# Electron-hole annihilation between a programmed cell and an over-erased neighbour

In a vertical string with a continuous charge-trap layer, let a cell holding trapped electrons touch a cell holding trapped holes. Where migrating electrons and holes meet, they annihilate. This text derives the charge lost by the programmed cell, the position of the recombination front, and the resulting threshold shift.

## Premises and conventions

The coordinate $x$ runs along the string, with $x=0$ at the original boundary. The programmed cell lies at $x<0$ and the erased cell at $x>0$, so positive $x$ is measured into the hole side.

The densities $n(x,t)$ of trapped electrons and $p(x,t)$ of trapped holes are sheet densities, that is, numbers per area of the trap layer. The layer is treated as unrolled into a plane. A quantity "per unit width" is a quantity per length of circumference. The elementary charge is $q>0$, so an electron carries $-q$.

The model rests on these premises:

1. **Initial state.** At $t=0$ the programmed side has $n=n_0$, $p=0$, and the erased side has $n=0$, $p=p_0$. The two regions abut without a gap, and the densities are uniform around the circumference.
2. **Transport.** Both carriers move along the layer by diffusion with the same constant diffusivity $D$. This $D$ describes the complete sequence of release and recapture. Drift in the electric field is not included.
3. **Recombination.** One electron and one hole annihilate as soon as they meet. Hence $np=0$ at every position for $t>0$.
4. **No other exit.** No carrier leaves through the dielectrics above or below the layer.
5. **Early time.** Each region is first taken as infinitely long. A later section replaces this premise by cells of finite length and bounds the difference.

## Step 1: remove the recombination term

Let $R(x,t)$ be the number of pairs annihilated per area and time. Conservation of each carrier gives

$$
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-R,
\qquad
\frac{\partial p}{\partial t}=D\frac{\partial^2 p}{\partial x^2}-R .
$$

The same $R$ stands in both equations because each event removes one carrier of each kind. With instant recombination $R$ is concentrated at the front, and the equations are then read as balances integrated over any short interval.

Define the net electron density

$$
u(x,t)=n(x,t)-p(x,t).
$$

Subtracting the second balance from the first cancels $R$. Because the two diffusivities are equal, the remaining terms combine into

$$
\frac{\partial u}{\partial t}=D\frac{\partial^2 u}{\partial x^2},
\qquad
u(x,0)=
\begin{cases}
n_0, & x<0,\\
-p_0, & x>0.
\end{cases}
$$

The nonlinear two-carrier problem has become a linear diffusion problem. The separate densities follow from $u$ and the condition $np=0$:

$$
n=\max(u,0),\qquad p=\max(-u,0).
$$

Where $u$ is positive there are electrons and no holes. Where $u$ is negative there are holes and no electrons. The front is the point where $u=0$.

## Step 2: solve for the net density

The bounded solution of the diffusion equation on an infinite line is the initial profile convolved with the Gaussian kernel:

$$
u(x,t)=\int_{-\infty}^{\infty}G(x-y,t)\,u(y,0)\,dy,
\qquad
G(s,t)=\frac{e^{-s^2/(4Dt)}}{\sqrt{4\pi Dt}} .
$$

Insert the two constant parts of the initial profile:

$$
u(x,t)=n_0\int_{-\infty}^{0}G(x-y,t)\,dy
-p_0\int_{0}^{\infty}G(x-y,t)\,dy .
$$

In the first integral put $s=x-y$. As $y$ runs from $-\infty$ to $0$, $s$ runs from $\infty$ to $x$, and $dy=-ds$. Therefore

$$
\int_{-\infty}^{0}G(x-y,t)\,dy=\int_x^\infty G(s,t)\,ds
=\frac12\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),
$$

where $\operatorname{erfc}(z)=\dfrac{2}{\sqrt\pi}\displaystyle\int_z^\infty e^{-w^2}dw$.

The kernel has unit area, so the second integral is one minus the first. Collecting terms gives

$$
\boxed{\,u(x,t)=\frac{n_0+p_0}{2}\,
\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right)-p_0\,}
$$

The limits confirm the initial state. For $x<0$ and $t\to0$ the function erfc tends to 2, which gives $u=n_0$. For $x>0$ it tends to 0, which gives $u=-p_0$.

## Step 3: find the charge that crosses the boundary

The net electron flux towards positive $x$ is

$$
J(x,t)=-D\frac{\partial u}{\partial x}.
$$

It counts an electron moving right as positive and a hole moving left as positive, since both lower the net electron number on the left. The derivative of erfc is $-2e^{-z^2}/\sqrt\pi$. With $z=x/(2\sqrt{Dt})$ the chain rule contributes a factor $1/(2\sqrt{Dt})$, so

$$
J(x,t)=D\,\frac{n_0+p_0}{2}\,\frac{2}{\sqrt\pi}\,
\frac{e^{-x^2/(4Dt)}}{2\sqrt{Dt}}
=\frac{n_0+p_0}{2}\sqrt{\frac{D}{\pi t}}\;e^{-x^2/(4Dt)} .
$$

At the original boundary the exponential equals 1:

$$
J(0,t)=\frac{n_0+p_0}{2}\sqrt{\frac{D}{\pi t}} .
$$

The flux diverges as $t\to0$ because the initial profile has a step. The divergence is integrable. Let $N(t)$ be the net number of electrons per unit width that the programmed side has lost by time $t$. Then

$$
N(t)=\int_0^t J(0,\tau)\,d\tau
=\frac{n_0+p_0}{2}\sqrt{\frac{D}{\pi}}\;2\sqrt t ,
$$

$$
\boxed{\,N(t)=(n_0+p_0)\sqrt{\frac{Dt}{\pi}}\,}
$$

The net charge transferred has magnitude $qN$ per unit width. With its sign, the charge carried towards positive $x$ is $-qN$.

The profile itself gives the same loss without any reference to the flux. The missing density on the left is

$$
n_0-u(x,t)=\frac{n_0+p_0}{2}\,
\operatorname{erfc}\!\left(\frac{-x}{2\sqrt{Dt}}\right),\qquad x<0,
$$

where $\operatorname{erfc}(z)=2-\operatorname{erfc}(-z)$ was used. Its integral over $x<0$ is $(n_0+p_0)\sqrt{Dt}\int_0^\infty\operatorname{erfc}(z)\,dz$. The last integral equals $1/\sqrt\pi$, which reproduces $N(t)$.

## Step 4: compare with a neutral neighbour

If the neighbour contains no trapped charge, $p_0=0$ and the loss is $N_{\rm neutral}=n_0\sqrt{Dt/\pi}$. Division gives

$$
\boxed{\,\frac{N}{N_{\rm neutral}}=1+\frac{p_0}{n_0}\,}
$$

The holes increase the loss because they lower the net density at the boundary. Setting $x=0$ in the solution gives $u(0,t)=(n_0-p_0)/2$, compared with $n_0/2$ beside a neutral neighbour. The electron profile must fall further over the same diffusion length, so its slope is steeper.

The case $p_0=n_0$ gives a useful reference. Then $u(0,t)=0$ at every $t>0$, so the programmed cell sees a perfect sink fixed at its edge. The loss is $2n_0\sqrt{Dt/\pi}$, twice the value beside a neutral neighbour. For $p_0>n_0$ the net loss rises further, because holes then enter the programmed side.

## Step 5: locate the recombination front

The front $x_f$ satisfies $u(x_f,t)=0$. From the boxed solution for $u$,

$$
\boxed{\,\operatorname{erfc}\!\left(\frac{x_f}{2\sqrt{Dt}}\right)
=\frac{2p_0}{n_0+p_0}\,}
$$

For positive $n_0$ and $p_0$ the right side lies between 0 and 2. The function erfc falls strictly from 2 to 0, so there is one front. Write its position as

$$
x_f=2z_f\sqrt{Dt},\qquad
\operatorname{erfc}(z_f)=\frac{2p_0}{n_0+p_0}.
$$

The number $z_f$ depends on $p_0/n_0$ alone, and the front moves as $\sqrt t$. The direction follows from $\operatorname{erfc}(0)=1$:

- If $n_0>p_0$, the right side is below 1, so $x_f>0$ and the front moves into the erased cell.
- If $n_0=p_0$, the front stays at $x=0$.
- If $n_0<p_0$, then $x_f<0$ and the front moves into the programmed cell.

## Step 6: separate annihilated from displaced electrons

The number that has crossed $x=0$ differs from the number annihilated whenever the front moves. Electrons reach the front at the rate $-D\,\partial n/\partial x-n\,dx_f/dt$, evaluated on the electron side. The second term vanishes because $n=0$ at the front. The annihilation rate per unit width is therefore $J(x_f,t)$, and the number $A(t)$ of annihilated pairs per unit width is

$$
A(t)=\int_0^t\frac{n_0+p_0}{2}\sqrt{\frac{D}{\pi\tau}}\;e^{-z_f^2}\,d\tau
=N(t)\,e^{-z_f^2}.
$$

The exponential leaves the integral because $z_f$ does not depend on time.

For $n_0>p_0$ the remaining electrons that crossed must lie between the old boundary and the front. To check this, integrate $u$ over that interval with

$$
\int_0^{z_f}\operatorname{erfc}(z)\,dz
=z_f\operatorname{erfc}(z_f)+\frac{1-e^{-z_f^2}}{\sqrt\pi}.
$$

The result is

$$
\int_0^{x_f}u\,dx
=(n_0+p_0)\sqrt{Dt}\left[z_f\operatorname{erfc}(z_f)
+\frac{1-e^{-z_f^2}}{\sqrt\pi}\right]-2p_0z_f\sqrt{Dt}.
$$

The front condition turns the first term into $2p_0z_f\sqrt{Dt}$, which cancels the last term. What remains is $N(1-e^{-z_f^2})=N-A$. Every electron that crossed is thus accounted for as either annihilated or displaced.

## Step 7: replace infinite regions by finite cells

Consider cells of equal length $L$ in the repeating order programmed, programmed, erased, erased. Every programmed cell then has one erased neighbour. The joint between two equal cells is a mirror plane of the initial profile. Diffusion preserves this symmetry, so the slope of $u$, and with it the net flux, vanishes at these planes. Around the boundary at $x=0$ they lie at $x=\pm L$.

The initial profile along the whole string is a square wave with steps at $x=2kL$, where $k$ is any integer. The steps alternate in sign:

$$
\frac{\partial u}{\partial x}(x,0)=-(n_0+p_0)
\sum_{k=-\infty}^{\infty}(-1)^k\delta(x-2kL).
$$

The derivative of a solution obeys the same diffusion equation, so each delta function spreads into a Gaussian kernel. Evaluation at $x=0$ gives

$$
J_L(0,t)=\frac{n_0+p_0}{2}\sqrt{\frac{D}{\pi t}}
\left[1+2\sum_{k=1}^{\infty}(-1)^k e^{-k^2L^2/(Dt)}\right].
$$

The terms of the sum alternate in sign and decrease in size. The bracket therefore lies between $1-2e^{-L^2/(Dt)}$ and 1. The exponential grows with time, so its final value bounds the deficit at all earlier times as well. Integration yields

$$
\left(1-2e^{-L^2/(Dt)}\right)N(t)\le N_L(t)\le N(t).
$$

This inequality states what "early" means for the boxed loss formula.

The bracket contains neither $n_0$ nor $p_0$. In this repeating pattern the factor $1+p_0/n_0$ consequently holds at every $t>0$, including times at which the square-root law for the loss has ceased to apply.

If programmed and erased cells alternate singly, each programmed cell has two active boundaries. Its early loss is then $2N$. The mirror planes lie at the cell centres, so $L$ in the bound is replaced by $L/2$.

## Step 8: convert lost charge into threshold voltage

Two further premises connect charge to threshold. The gate and the trap layer form a parallel-plate capacitor with dielectric thickness $d$ and permittivity $\varepsilon$, the same for both cells. The threshold responds to the net trapped density averaged over the cell length.

Hold the channel at its threshold condition, so that the field on the channel side of the trap layer is fixed. By Gauss's law, a net electron density $\bar u$ changes the field between gate and trap layer by $q\bar u/\varepsilon$ in magnitude. The gate must supply the corresponding voltage across $d$. The threshold shift from the neutral state is therefore

$$
\Delta V_T=\frac{qd}{\varepsilon}\,\bar u .
$$

It is positive for trapped electrons. Let the programmed cell start at the shift $+V_P$ and the erased cell at $-V_H$, with both symbols positive. Then

$$
n_0=\frac{\varepsilon V_P}{qd},\qquad p_0=\frac{\varepsilon V_H}{qd}.
$$

One erased neighbour lowers the average density in the programmed cell by $N/L$. Its threshold falls by

$$
\boxed{\,\delta V=\frac{qd}{\varepsilon}\frac{N}{L}
=\frac{V_P+V_H}{L}\sqrt{\frac{Dt}{\pi}}\,}
$$

The capacitance has cancelled. The loss is set by the initial threshold difference between the two cells, $V_P+V_H$. A deeper erase raises it just as a higher programmed state does.

Net charge is conserved across the boundary, so in the repeating pattern the erased cell's threshold rises by the same $\delta V$. The difference between the two thresholds shrinks by $2\delta V$.

Solving for the time at which a permitted loss $\delta V_b$ is reached gives

$$
t_b=\frac{\pi}{D}\left(\frac{L\,\delta V_b}{V_P+V_H}\right)^2 .
$$

Relative to a neutral neighbour, for which $V_H=0$, the time is shorter by the factor $(1+p_0/n_0)^2$. The square appears because the loss grows as $\sqrt t$.

## Numerical illustration: highest programmed state beside a deeply erased cell

Take a model string in the repeating order of Step 7. The highest programmed state lies 4.5 V above the neutral threshold, and the deeply erased state lies 3 V below it. The cell length is 40 nm and the storage time is 3.6 × 10⁶ s.

The diffusivity is assumed to be 10⁻²⁰ cm²/s for both carriers. The gate dielectric has an assumed thickness of 8 nm and an assumed relative permittivity of 3.9. The results below belong to this model.

**Densities.** The threshold relations give $n_0$ = 1.21 × 10¹³ cm⁻² and $p_0$ = 8.08 × 10¹² cm⁻². The loss factor $1+p_0/n_0$ is 1.67.

**Validity of the early-time formula.** The diffusion length $\sqrt{Dt}$ is 1.90 nm, and $L^2/(Dt)$ is 444. The bound $2e^{-L^2/(Dt)}$ on the relative deficit is below the chosen tolerance of 10⁻⁶, so the infinite-region formula may be used.

**Loss and front.** The remaining results follow from the boxed formulas:

| Quantity | Value |
|---|---|
| Net electrons lost per unit width, $N$ | 2.16 × 10⁶ cm⁻¹ |
| Threshold loss beside the erased cell, $\delta V$ | 201 mV |
| Threshold loss beside a neutral cell | 120 mV |
| Scaled front position, $z_f$ | 0.179 |
| Front position in the erased cell, $x_f$ | 0.680 nm |
| Share of crossed electrons annihilated, $e^{-z_f^2}$ | 96.8 % |

The front has moved into the erased cell because $n_0>p_0$. The extra threshold loss caused by the trapped holes is 80.3 mV.

**Time to a fixed loss.** For a permitted loss of 100 mV, the programmed cell reaches the limit after 8.94 × 10⁵ s beside the erased cell and after 2.48 × 10⁶ s beside a neutral one. Both times are shorter than the storage time, so the same validity bound covers them. Their ratio is 2.78, the square of the loss factor. In this model the deeply erased neighbour thus multiplies the threshold loss at a given time by 1.67 and divides the time to a given loss by 2.78.

Beside the erased cell the programmed cell loses more threshold voltage than beside a neutral one at every $t>0$, and it reaches the permitted loss of 100 mV earlier. The curves show $\delta V$ against storage time for $V_P$ = 4.5 V, $L$ = 40 nm and $D$ = 10⁻²⁰ cm²/s, with $V_H$ = 3 V for the erased neighbour and $V_H=0$ for the neutral one. Both rise steeply at first and then flatten, following the $\sqrt t$ law.

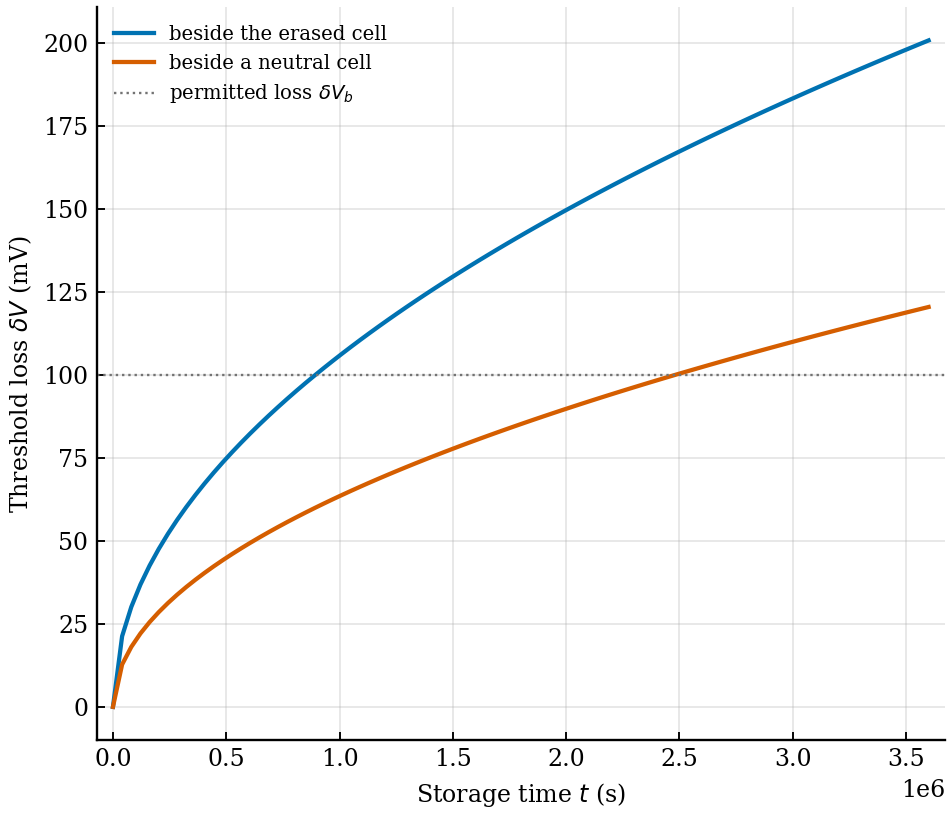

